# How copper removal responds when sweeps, recovery or timing change

A pad asperity sweeping over oxidised copper removes part of the reacted layer. Until the next contact, the exposed copper reacts again. The removal rate therefore depends on three quantities: how much each contact takes, how often contacts come, and how quickly the layer recovers. This guide builds the rate law and then changes one condition at a time. At each **Pause**, decide on a sign and a rough size before reading on.

## The model

Consider a patch of copper with many surface sites. Its coverage $\theta$ is the fraction of sites that carry the oxide monolayer. The premises are:

- Between contacts, bare sites react with first-order rate constant $k$, so $d\theta/dt = k(1-\theta)$.
- A contact is instantaneous and removes a fraction $f$ of the oxide present, with $0<f\le 1$. It changes $\theta$ to $(1-f)\theta$ and leaves bare copper sites in place of the removed oxide.
- The mean time between contacts on the patch is $\tau$.
- Copper leaves the surface by this route alone. The depth $d$ is the thickness of copper metal that supplies one complete monolayer of oxide.

The removal rate $RR$ is the long-time average loss of copper thickness per unit time.

Let $u_n$ be the coverage just before contact $n$. Just after it, the bare fraction is $1-(1-f)u_n$. This fraction decays exponentially during the following gap of length $s$, so

$$1-u_{n+1}=\left[1-(1-f)u_n\right]e^{-ks}.$$

### Regular sweeps

If every gap equals $\tau$, write $q=e^{-k\tau}$. Setting $u_{n+1}=u_n=u$ gives

$$u=\frac{1-q}{1-(1-f)q}.$$

A deviation from this value is multiplied by $(1-f)q$ in each cycle. That factor is at least 0 and less than 1, so the coverage settles at $u$. Each contact then removes the depth $dfu$, and

$$RR_{\text{reg}}=\frac{d\,f\,(1-q)}{\tau\left[1-(1-f)q\right]}.$$

### Random contacts

Now let contacts form a Poisson process with rate $1/\tau$. The gaps are independent and have probability density $e^{-s/\tau}/\tau$. The coverage $u_n$ depends on earlier gaps, so it is independent of the gap that follows. Averaging the recursion therefore replaces $e^{-ks}$ by its mean:

$$Q=\int_0^\infty \frac{e^{-s/\tau}}{\tau}\,e^{-ks}\,ds=\frac{1}{1+k\tau}.$$

The steady mean coverage before a contact has the same form as before, with $Q$ in place of $q$:

$$\bar u=\frac{1-Q}{1-(1-f)Q}=\frac{k\tau}{k\tau+f}.$$

Multiplying by $df/\tau$ gives

$$RR_{\text{ran}}=\frac{d\,k\,f}{k\tau+f}.$$

## A form made for predictions

The reciprocal of each rate is easier to read. Define the layer time $T=d/RR$, the average time needed to remove the depth $d$. For regular sweeps, use $1-(1-f)q=(1-q)+fq$:

$$T_{\text{reg}}=\frac{\tau}{f}+\frac{\tau q}{1-q}=\frac{\tau}{f}+\frac{\tau}{e^{k\tau}-1}.$$

For random contacts,

$$T_{\text{ran}}=\frac{\tau}{f}+\frac{1}{k}.$$

The first term, $\tau/f$, is the **mechanical time**. It would be the whole layer time if every contact met a complete monolayer. The second term is the **recovery time**, the delay caused by incomplete coverage. In the random case the two terms are the reciprocals of a mechanical rate and a chemical rate, each multiplied by $d$:

$$\frac{1}{RR_{\text{ran}}}=\frac{1}{df/\tau}+\frac{1}{dk}.$$

This is the series law. Regular sweeps have the same mechanical time but a different recovery time.

### The baseline

The model system has the assumed values $d=$ 0.2 nm, $k=$ 50 s⁻¹, $\tau=$ 20 ms and $f=$ 0.4. All rates below belong to this model. The product $k\tau$ is 1.0.

| Timing | Mechanical time (ms) | Recovery time (ms) | Removal rate (nm/min) |
|---|---:|---:|---:|
| Regular | 50 | 11.6 | 195 |
| Random | 50 | 20 | 171 |

Each change below starts from this baseline unless a new one is stated.

## Change 1: the timing becomes random

Keep $d$, $k$, $f$ and the mean gap $\tau$. Replace regular sweeps by Poisson contacts.

**Pause.** The same number of contacts arrives per unit time, on average. Does the removal rate rise, fall or stay the same?

**Reasoning.** A long gap gives more recovery than a short gap, but the gain flattens as the surface approaches full coverage. The extra recovery in long gaps therefore does not make up for the recovery lost in short ones. The rate should fall.

The two recovery times confirm the sign. For $k\tau>0$, the exponential series gives $e^{k\tau}-1>k\tau$, hence

$$\frac{\tau}{e^{k\tau}-1}<\frac{1}{k}.$$

The mechanical time has not changed, so random timing gives the longer layer time for every positive $k\tau$.

**Calculation.** The recovery time grows from 11.6 ms to 20 ms. The removal rate falls by 11.9 %, from 195 to 171 nm/min.

## Change 2: recovery becomes twice as fast

Double $k$ and keep everything else.

**Pause.** Will the removal rate double? Find an upper limit for the gain before calculating it.

**Reasoning.** Faster recovery shortens the second term and leaves $\tau/f$ alone. Even instantaneous recovery could do no more than remove the second term. The rate can therefore grow at most by the factor $T/(\tau/f)$. For regular sweeps at the baseline this ceiling is 1.23, so doubling is out of reach.

The factorisation $e^{2k\tau}-1=(e^{k\tau}-1)(e^{k\tau}+1)$ gives the new recovery time:

$$\frac{\tau}{e^{2k\tau}-1}=\frac{1}{e^{k\tau}+1}\,\frac{\tau}{e^{k\tau}-1}.$$

Regular recovery time thus shrinks by the factor $e^{k\tau}+1$, which exceeds 2. Random recovery time, $1/k$, shrinks by exactly 2.

**Calculation.** At the baseline the regular recovery time is divided by 3.72 and becomes 3.13 ms. The rate rises by 16.0 %, to 226 nm/min. With random contacts it rises by 16.7 %, to 200 nm/min.

The two percentage gains differ by less than one percentage point. Random timing starts with more recovery time to save, but doubling $k$ removes a smaller fraction of it. At this baseline the two effects nearly balance.

## Change 3: each contact removes twice the fraction

Double $f$ from 0.4 to 0.8, with the same gaps and the same recovery constant.

**Pause.** Each contact now takes twice the fraction of the oxide it meets. Does it take twice the amount? Which timing, regular or random, gains more?

**Reasoning.** A stronger contact leaves more bare copper, so the next contact meets a lower coverage. The amount removed grows by less than a factor of 2. In the layer time, the mechanical term is halved and the recovery term stays fixed.

Both timings save the same number of milliseconds. Regular sweeps have the shorter layer time at the start, so the same saving is a larger fraction of it. They gain more.

**Calculation.** The mechanical time falls from 50 ms to 25 ms. The regular rate rises by 68.2 %, to 328 nm/min. The random rate rises by 55.6 %, to 267 nm/min.

## Change 4: contacts come twice as often

Return $f$ to its baseline and halve $\tau$.

**Pause.** This change also doubles $f/\tau$. Should its effect equal that of Change 3? Answer separately for random and regular timing.

**Reasoning for random contacts.** Divide the numerator and denominator of the random rate by $\tau$:

$$RR_{\text{ran}}=\frac{d\,k\,(f/\tau)}{k+f/\tau}.$$

The contact parameters enter through $f/\tau$ alone. Doubling $f$ and halving $\tau$ must have the same effect.

**Reasoning for regular sweeps.** The mechanical time is halved, as in Change 3. The recovery time, however, now changes too. Since $e^{k\tau}-1=(e^{k\tau/2}-1)(e^{k\tau/2}+1)$,

$$\frac{\tau/2}{e^{k\tau/2}-1}=\frac{e^{k\tau/2}+1}{2}\,\frac{\tau}{e^{k\tau}-1}.$$

The prefactor exceeds 1, so the recovery time grows. More frequent regular sweeps must gain less than stronger ones.

Could this growth cancel the mechanical saving? The recovery time increases by

$$\frac{e^{k\tau/2}-1}{2}\,\frac{\tau}{e^{k\tau}-1}=\frac{\tau}{2(e^{k\tau/2}+1)}<\frac{\tau}{4}.$$

The mechanical time decreases by $\tau/(2f)$, which is at least $\tau/2$. The saving wins, and the removal rate rises.

**Calculation.** The regular recovery time grows from 11.6 ms to 15.4 ms. The rate rises by 52.5 %, to 297 nm/min, compared with 68.2 % in Change 3. The random rate rises by 55.6 % in both changes.

## Change 5: contacts become gentler and more frequent

Now change how finely the mechanical action is divided. Halve both $f$ and $\tau$, so that $f/\tau$ stays fixed.

**Pause.** The mechanical time does not change. Is the removal rate unchanged as well?

**Reasoning.** For random contacts it is, because their rate depends on $f$ and $\tau$ through $f/\tau$ alone. For regular sweeps, the recovery time grows by the factor found in Change 4, while the mechanical time stays fixed. The regular rate must fall.

The physical reason is the coverage at the moment of contact. A regular sweep arrives at the end of a recovery period, when coverage is at its highest in the cycle. Smaller and more frequent removals make the rise within each cycle smaller, so this advantage shrinks.

**Calculation.** The regular rate falls by 5.77 %, from 195 to 183 nm/min. The random rate remains 171 nm/min.

**Pause.** Continue the subdivision without end, at fixed $f/\tau$. Where does the regular rate go?

The mechanical time keeps its value, and the recovery time approaches

$$\lim_{\tau\to 0}\frac{\tau}{e^{k\tau}-1}=\frac{1}{k}.$$

The regular layer time becomes $\tau/f+1/k$, with the fixed ratio $\tau/f$. This is the series law. Regular sweeps reach it in the limit of vanishingly small, frequent removals. Poisson contacts obey it for any $f$ between 0 and 1, including contacts that remove the whole layer.

The subdivision at fixed $f/\tau$ is plotted as removal rate against the mean gap $\tau$, with the mechanical time held at 50 ms, $k=$ 50 s⁻¹ and $d=$ 0.2 nm. The right-hand edge corresponds to $f=1$. Read from right to left, the regular rate falls towards the random rate, which stays constant at 171 nm/min.

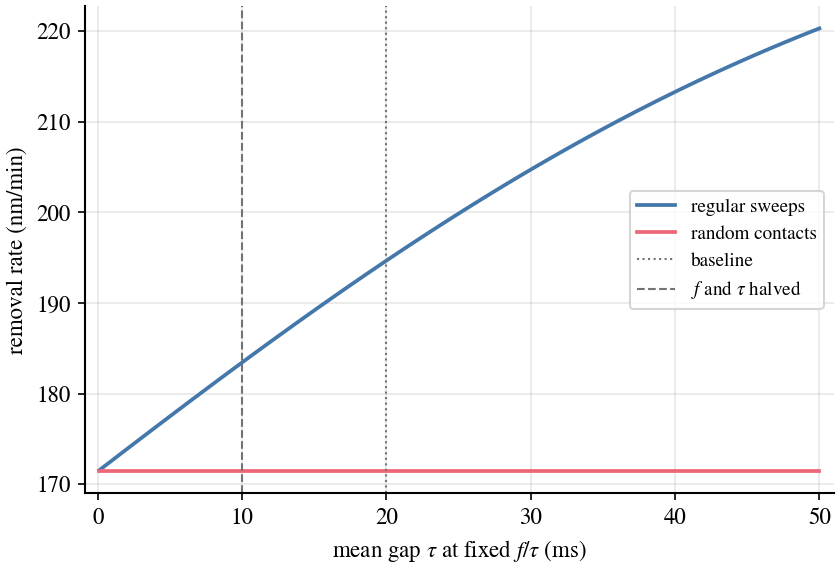

## Change 6: faster recovery when contacts are rare

Take a new baseline with a mean gap of 80 ms, four times the earlier value. Keep the original $f$, $k$ and $d$. Then double $k$, as in Change 2.

**Pause.** In Change 2 the two timings responded almost equally. Will they do so here?

**Reasoning.** With regular sweeps, every gap is now long compared with $1/k$. The surface is nearly complete before each contact, so faster recovery has little left to improve.

Random contacts still include short gaps. The fraction of gaps shorter than $1/k$ is $1-e^{-1/(k\tau)}$, which equals 22.1 % at the new baseline. Contacts after these gaps meet a partly recovered surface, and faster chemistry helps there. Random timing should show the larger response.

**Calculation.** Before $k$ is doubled, the recovery time is 1.49 ms for regular sweeps and 20 ms for random contacts. The mechanical time is 200 ms for both. Doubling $k$ raises the regular rate by 0.733 % and the random rate by 4.76 %. The random response is more than five times as large.

## Check your predictions

The table collects the changes made from the original baseline. Rates are in nm/min, and each ratio compares the new rate with the baseline rate for the same timing.

| Condition | Regular rate | Ratio | Random rate | Ratio |
|---|---:|---:|---:|---:|
| Baseline | 195 | 1 | 171 | 1 |
| $k$ doubled | 226 | 1.16 | 200 | 1.17 |
| $f$ doubled | 328 | 1.68 | 267 | 1.56 |
| $\tau$ halved | 297 | 1.53 | 267 | 1.56 |
| $f$ and $\tau$ halved | 183 | 0.942 | 171 | 1 |

If a prediction went wrong, return to the two terms of the layer time and ask which one the change touches:

- A change in $k$ acts on the recovery time alone.
- A change in $f$ acts on the mechanical time alone.
- A change in $\tau$ acts on the mechanical time and, for regular sweeps, also moves the recovery time the opposite way.
- A change from regular to random timing lengthens the recovery time and leaves the mechanical time fixed.